Dear colleague,

A long dislocation that moves by the nucleation, drift and annihilation of kinks advances at the velocity $v=h\sqrt{2Jv_k}$, where $h$ is the height of a kink, $J$ the rate of kink-pair nucleation per unit length and $v_k$ the drift speed of a kink. I derive this for you as a worked problem on a screw dislocation in silicon, together with the activation energy that you would read from an Arrhenius plot of $v$.

\subsection*{The problem}

A screw dislocation of length $L=100\,\mu\mathrm{m}$ glides in silicon at $T=1300\,\mathrm{K}$ under a resolved shear stress $\tau=10\,\mathrm{MPa}$. Model it as a single undissociated line with periodic ends, free of obstacles and confined to one glide plane, in which the Peierls valleys lie a distance $h$ apart. A kink is a step of the line from one valley to the next. It occupies sites a distance $a$ apart along the line and hops between neighbouring sites over a barrier midway between them.

The assumed parameters of the model are the length of the Burgers vector, $b=0.4\,\mathrm{nm}$, the spacings $a=b$ and $h=\sqrt{3}\,b/2$, the formation free energy of one kink, $F_k=0.9\,\mathrm{eV}$, and the migration barrier, $W_m=1.3\,\mathrm{eV}$. The attempt frequency of a hop is assumed to be the Debye frequency $\nu_0=k_B\Theta/(2\pi\hbar)$. The compiled values for silicon are the Debye temperature $\Theta=645\,\mathrm{K}$ (R\aa sander 2015) and the elastic constants $C_{11}=165.64\,\mathrm{GPa}$, $C_{12}=63.94\,\mathrm{GPa}$ and $C_{44}=79.51\,\mathrm{GPa}$ (Oses 2018). Take all these quantities to be independent of temperature and stress. Because they rest on assumed parameters, the results belong to the model and are not data on silicon.

Treat the crystal as elastically isotropic, with the Voigt averages for the shear modulus $\mu$, the bulk modulus $B$ and Poisson's ratio $\nu_P$:
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
B=\frac{C_{11}+2C_{12}}{3},\qquad
\nu_P=\frac{3B-2\mu}{2(3B+\mu)}.
\label{eq:voigt}
\end{equation}
In isotropic elasticity, two opposite kinks on a screw dislocation, at a separation $x$ large compared with their width, have the interaction energy $-A/x$, with
\begin{equation}
A=\frac{\mu b^2h^2}{8\pi}\,\frac{1+\nu_P}{1-\nu_P}.
\label{eq:A}
\end{equation}
Use this form at all separations, and take the smallest pairs to be in thermal equilibrium with the straight line.

Treat nucleation and collision as separate stages. In the first, an isolated pair grows by diffusion and drift. In the second, each pair that has escaped its own attraction counts as born at a point, at a random place and time; its two kinks move apart at the constant speed $v_k$ each, and a kink vanishes when it meets one of the opposite sign.

Find (a) the drift speed $v_k$, (b) the nucleation rate $J$, (c) the steady velocity of the line and its limit for a long line, (d) the distance that a kink travels, compared with the lengths of the nucleation stage, and (e) the activation energy and stress exponent of the velocity. Finally, (f) repeat the calculation of the velocity and activation energy for lines of length $0.3$, $1$ and $10\,\mu\mathrm{m}$.

\subsection*{(a) Drift of one kink}

I write $\beta=1/(k_BT)$, with $k_BT=112\,\mathrm{meV}$. A kink that moves a distance $\mathrm{d}x$ sweeps the area $h\,\mathrm{d}x$, on which the stress does the work $\tau bh\,\mathrm{d}x$. The force on the kink is therefore
\begin{equation}
f=\tau bh=(10\,\mathrm{MPa})(0.4\,\mathrm{nm})(0.346\,\mathrm{nm})=8.65\,\mathrm{meV/nm}.
\end{equation}
It lowers the barrier for a forward hop by $fa/2$ and raises that for a backward hop by the same amount. The two hop rates are $\nu_0e^{-\beta W_m}e^{\pm\beta fa/2}$, and their difference times $a$ is the mean speed, $2a\nu_0e^{-\beta W_m}\sinh(\beta fa/2)$. Here $\beta fa=0.0309$, and I keep the first order in this quantity, which changes the speed by $40$ parts per million:
\begin{equation}
v_k=\frac{D_k}{\ell},\qquad D_k=a^2\nu_0e^{-\beta W_m},\qquad \ell=\frac{k_BT}{f}.
\label{eq:vk}
\end{equation}
$D_k$ is the diffusion coefficient of a kink, and $\ell=13.0\,\mathrm{nm}$ is the distance over which the force does the work $k_BT$. With $\nu_0=13.4\,\mathrm{THz}$,
\begin{equation}
D_k=(0.4\,\mathrm{nm})^2\,(13.4\,\mathrm{THz})\exp(-11.60)=19.6\,\mu\mathrm{m^2/s},
\end{equation}
and the drift speed is $v_k=1.51\,\mu\mathrm{m/ms}$.

\subsection*{(b) Nucleation of pairs}

Two opposite kinks a distance $x$ apart, enclosing a segment that has advanced by one valley, have the free energy
\begin{equation}
U(x)=2F_k-\frac{A}{x}-fx,
\end{equation}
which has its maximum at $x^*=\sqrt{A/f}$. For a pair that encloses a segment displaced backwards the last term changes sign; its free energy rises without bound, so such pairs carry no steady flux to large $x$.

Let $\rho(x)$ be the number of forward pairs per unit length of line and per unit separation. Each kink has one site per length $a$, so the equilibrium value of $\rho$ is $a^{-2}e^{-\beta U}$. The two kinks hop independently, so their separation diffuses with the coefficient $2D_k$. The flux of pairs towards larger $x$ is
\begin{equation}
J=-2D_k\left(\frac{\mathrm{d}\rho}{\mathrm{d}x}+\beta\rho\frac{\mathrm{d}U}{\mathrm{d}x}\right)
=-2D_k\,e^{-\beta U}\frac{\mathrm{d}}{\mathrm{d}x}\left(\rho\,e^{\beta U}\right),
\end{equation}
and in the steady state it does not depend on $x$. Equilibrium of the smallest pairs means $\rho e^{\beta U}\to a^{-2}$ as $x\to0$. At large $x$ the density stays bounded while $U\to-\infty$, so $\rho e^{\beta U}\to0$. Multiplying by $e^{\beta U}$ and integrating between these limits gives
\begin{equation}
J\int_0^\infty e^{\beta U}\,\mathrm{d}x=\frac{2D_k}{a^2}.
\end{equation}
The substitution $x=x^*e^t$ turns the integral into that for the modified Bessel function $K_1$:
\begin{equation}
\int_0^\infty e^{-\beta(A/x+fx)}\,\mathrm{d}x
=x^*\int_{-\infty}^{\infty}e^{t-z\cosh t}\,\mathrm{d}t=2x^*K_1(z),
\end{equation}
where $z=2\beta\sqrt{Af}=2x^*/\ell$. I introduce $n_0=a^{-1}e^{-\beta F_k}$, the equilibrium density of non-interacting kinks of one sign. With $x^*=z\ell/2$ and Eq.~\eqref{eq:vk}, the rate becomes
\begin{equation}
J=\frac{D_kn_0^2}{x^*K_1(z)}=\frac{2v_kn_0^2}{zK_1(z)}.
\label{eq:J}
\end{equation}

Equations~\eqref{eq:voigt} and \eqref{eq:A} give $\mu=68.0\,\mathrm{GPa}$, $\nu_P=0.218$ and $A=0.505\,\mathrm{eV\,nm}$. Hence $x^*=7.64\,\mathrm{nm}$, $z=1.18$ and $zK_1(z)=0.529$. At these values, separations below one site spacing contribute less than one part per million of the integral. With $n_0=0.811\,\mu\mathrm{m}^{-1}$,
\begin{equation}
J=\frac{2\,(1.51\,\mu\mathrm{m/ms})\,(0.811\,\mu\mathrm{m}^{-1})^2}{0.529\,}
=3.76\,\mu\mathrm{m}^{-1}\,\mathrm{ms}^{-1}.
\end{equation}

\subsection*{(c) Collisions and the velocity of the line}

Kinks are created and destroyed in pairs, so a periodic line that starts straight carries equal numbers $N$ of right-moving and left-moving kinks. Let $p_N$ be the probability density for finding these $2N$ kinks at a specified set of positions. I try a steady state in which $p_N$ does not depend on the positions. Drift leaves such a uniform density unchanged, and two balances remain to be satisfied.

First, a given arrangement of $N$ pairs is lost through nucleation anywhere on the line, at the rate $JLp_N$. It is gained when one additional pair annihilates anywhere on the line. Opposite kinks approach at the relative speed $2v_k$, so the gain is $2v_kLp_{N+1}$. Second, nucleation feeds arrangements that contain a newborn pair at the rate $Jp_N$ per unit length, while drift opens that pair and carries away the flux $2v_kp_{N+1}$. Both balances hold if
\begin{equation}
p_{N+1}=n^2p_N,\qquad n=\sqrt{\frac{J}{2v_k}}.
\label{eq:n}
\end{equation}
Every arrangement returns to the kink-free line if no pair nucleates during a time $L/(2v_k)$, so this steady state is the unique one.

Kinks of the same sign are indistinguishable, and integration over the positions gives the factor $L^{2N}/(N!)^2$. The normalised probability of $N$ pairs and the mean number of pairs are then
\begin{equation}
P_N=\frac{1}{I_0(y)}\,\frac{(y/2)^{2N}}{(N!)^2},\qquad
\langle N\rangle=nL\,\frac{I_1(y)}{I_0(y)},\qquad y=2nL,
\end{equation}
where I have used the power series of the modified Bessel functions $I_0$ and $I_1$. Each of the $2N$ kinks sweeps the area $hv_k$ per unit time, and both signs move the line forwards. The mean velocity is thus $v_L=2\langle N\rangle hv_k/L$, or
\begin{equation}
v_L=h\sqrt{2Jv_k}\;R(y),\qquad R(y)=\frac{I_1(y)}{I_0(y)}.
\label{eq:vL}
\end{equation}

For $y\gg1$ the ratio is $R\simeq1-1/(2y)$. The density of kinks of each sign then tends to $n$, and the velocity becomes independent of the length:
\begin{equation}
v=2nhv_k=h\sqrt{2Jv_k}.
\label{eq:v}
\end{equation}
This is the kink-collision regime, in which Eq.~\eqref{eq:n} equates the nucleation rate $J$ to the annihilation rate $2v_kn^2$. Inserting Eqs.~\eqref{eq:vk} and \eqref{eq:J} gives
\begin{equation}
v=\frac{2\nu_0\,a\,\tau bh^2}{k_BT\,\sqrt{zK_1(z)}}\,
\exp\left(-\frac{F_k+W_m}{k_BT}\right).
\label{eq:closed}
\end{equation}
You can check the factors of two by removing the attraction. For $A\to0$ one has $zK_1(z)\to1$, so Eqs.~\eqref{eq:J} and \eqref{eq:n} give $n=n_0$: the line then moves by the drift of its equilibrium population of kinks.

For our data $n=1.11\,\mu\mathrm{m}^{-1}$ and $y=223$, and
\begin{equation}
\begin{split}
v&=(0.346\,\mathrm{nm})\sqrt{2\,(3.76\,\mu\mathrm{m}^{-1}\,\mathrm{ms}^{-1})\,(1.51\,\mu\mathrm{m/ms})}\\
&=(0.346\,\mathrm{nm})\,(3.38\,\mathrm{ms}^{-1})=1.17\,\mu\mathrm{m/s}.
\end{split}
\end{equation}
The finite length of our line lowers this by $0.22$ per cent.

\subsection*{(d) The path of a kink}

A long line holds $2n$ kinks per unit length and creates $2J$ per unit length and time. The mean lifetime $t_k$ of a kink and the distance $d$ that it travels are therefore
\begin{equation}
t_k=\frac{n}{J}=0.296\,\mathrm{ms},\qquad
d=v_kt_k=\frac{1}{2n}=449\,\mathrm{nm}.
\end{equation}
It follows that $v=h/t_k$, so the line advances by one valley per kink lifetime. It also follows that $y=L/d$, so a line is long when $L\gg d$.

The premise that pairs are born at a point requires $x^*\ll d$. The premise of steady drift requires the drift time $d/v_k$ to be short compared with the diffusion time $d^2/(2D_k)$, that is, $2\ell\ll d$. Here $x^*/d=0.017$ and $2\ell/d=0.058$, both below a tenth. Together with $\beta fa\ll1$, $L\gg d$ and the absence of obstacles, these are the conditions under which Eq.~\eqref{eq:closed} has been derived.

\subsection*{(e) Activation energy and stress exponent}

I define the activation energy of a quantity $X$ as its Arrhenius slope, $Q_X=-\partial\ln X/\partial\beta$ at fixed stress and length, and write $Q_k$ for that of $v_k$. The logarithm of Eq.~\eqref{eq:v} gives
\begin{equation}
Q_v=\tfrac12\,(Q_J+Q_k).
\label{eq:half}
\end{equation}
If $J$ and $v_k$ have the activation energies $2F_k+W_m$ and $W_m$, then $v$ has $F_k+W_m=2.20\,\mathrm{eV}$. Nucleation creates two kinks, but the square root leaves the formation energy of one.

The slope that you would measure on the model also contains the temperature dependence of the prefactors. The speed $v_k$ carries a factor $\beta$, and $z$ is proportional to $\beta$. The identity $\mathrm{d}[zK_1(z)]/\mathrm{d}z=-zK_0(z)$ gives
\begin{equation}
g\equiv-\frac{\mathrm{d}\ln[zK_1(z)]}{\mathrm{d}\ln z}=\frac{zK_0(z)}{K_1(z)}=0.861.
\end{equation}
Equations~\eqref{eq:vk}, \eqref{eq:J} and \eqref{eq:half} then yield
\begin{equation}
\begin{aligned}
Q_k&=W_m-k_BT=1.19\,\mathrm{eV},\\
Q_J&=2F_k+W_m-(1+g)\,k_BT=2.89\,\mathrm{eV},\\
Q_v&=F_k+W_m-(1+g/2)\,k_BT=2.04\,\mathrm{eV}.
\end{aligned}
\label{eq:Q}
\end{equation}
Since $z$ is proportional to $\sqrt{\tau}$, Eq.~\eqref{eq:closed} has the stress exponent
\begin{equation}
m=\left.\frac{\partial\ln v}{\partial\ln\tau}\right|_T=1+\frac{g}{4}=1.22.
\end{equation}
Eliminating $g$ expresses the sum of the kink energies through the two slopes of the velocity:
\begin{equation}
F_k+W_m=Q_v+(2m-1)\,k_BT.
\label{eq:sum}
\end{equation}
For our data you must add $0.16\,\mathrm{eV}$ to the Arrhenius slope to recover this sum.

\subsection*{(f) Shorter lines}

For $y\ll1$ the ratio is $R\simeq y/2$, and Eq.~\eqref{eq:vL} reduces to $v_L=hJL$. Each pair then advances the whole line by one valley before the next appears, and the activation energy is $Q_J$. At any length, $v_L$ is proportional to $v_k\,yR(y)$, and $y$ is proportional to $\sqrt{J/v_k}$. With $\mathrm{d}R/\mathrm{d}y=1-R/y-R^2$, the activation energy of $v_L$ is
\begin{equation}
Q_L=Q_k+(Q_J-Q_k)\,\frac{y\,(1-R^2)}{2R}.
\label{eq:QL}
\end{equation}
The separation into two stages now also requires $x^*\ll L$ and $2\ell\ll L$; both lengths are below a tenth of the shortest line considered. Equations~\eqref{eq:vL} and \eqref{eq:QL} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$L$ ($\mu$m) & $y=L/d$ & $v_L$ ($\mu$m/s) & $Q_L$ (eV)\\
\hline
$0.3$ & $0.669$ & $0.371$ & $2.80$\\
$1$ & $2.23$ & $0.856$ & $2.39$\\
$10$ & $22.3$ & $1.14$ & $2.06$\\
$100$ & $223$ & $1.17$ & $2.04$\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:closed} contains $F_k$ and $W_m$ through their sum, so your velocities of long lines cannot separate the two. A slope taken in the short-line limit, at the same stress and temperature, supplies $Q_J$. Equation~\eqref{eq:Q} then gives $F_k=Q_J-Q_v+2(m-1)\,k_BT$, and $W_m$ follows from Eq.~\eqref{eq:sum}.

The length $L$ of the line decides which of these two slopes you would measure, as the plot of Eq.~\eqref{eq:QL} at $T=1300\,\mathrm{K}$ and $\tau=10\,\mathrm{MPa}$ shows. The activation energy $Q_L$ falls from near $Q_J=2.89\,\mathrm{eV}$ towards $Q_v=2.04\,\mathrm{eV}$, and most of the fall occurs while $L$ grows to a few times the kink path $d=0.449\,\mu\mathrm{m}$. Even the shortest line, with $L=0.3\,\mu\mathrm{m}$, still lies $0.09\,\mathrm{eV}$ below the short-line limit.

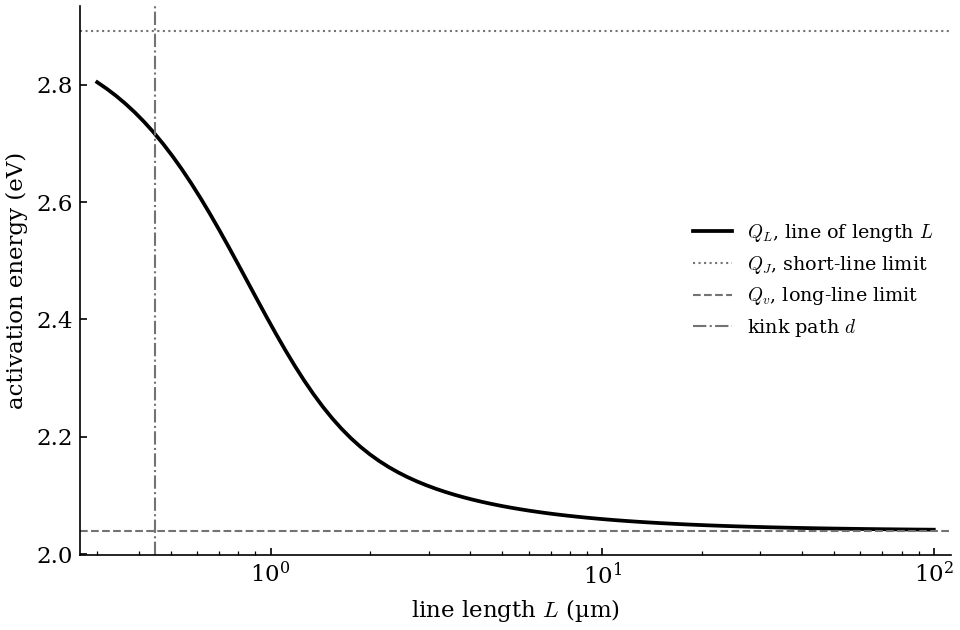

With best regards,\\
Your colleague in theory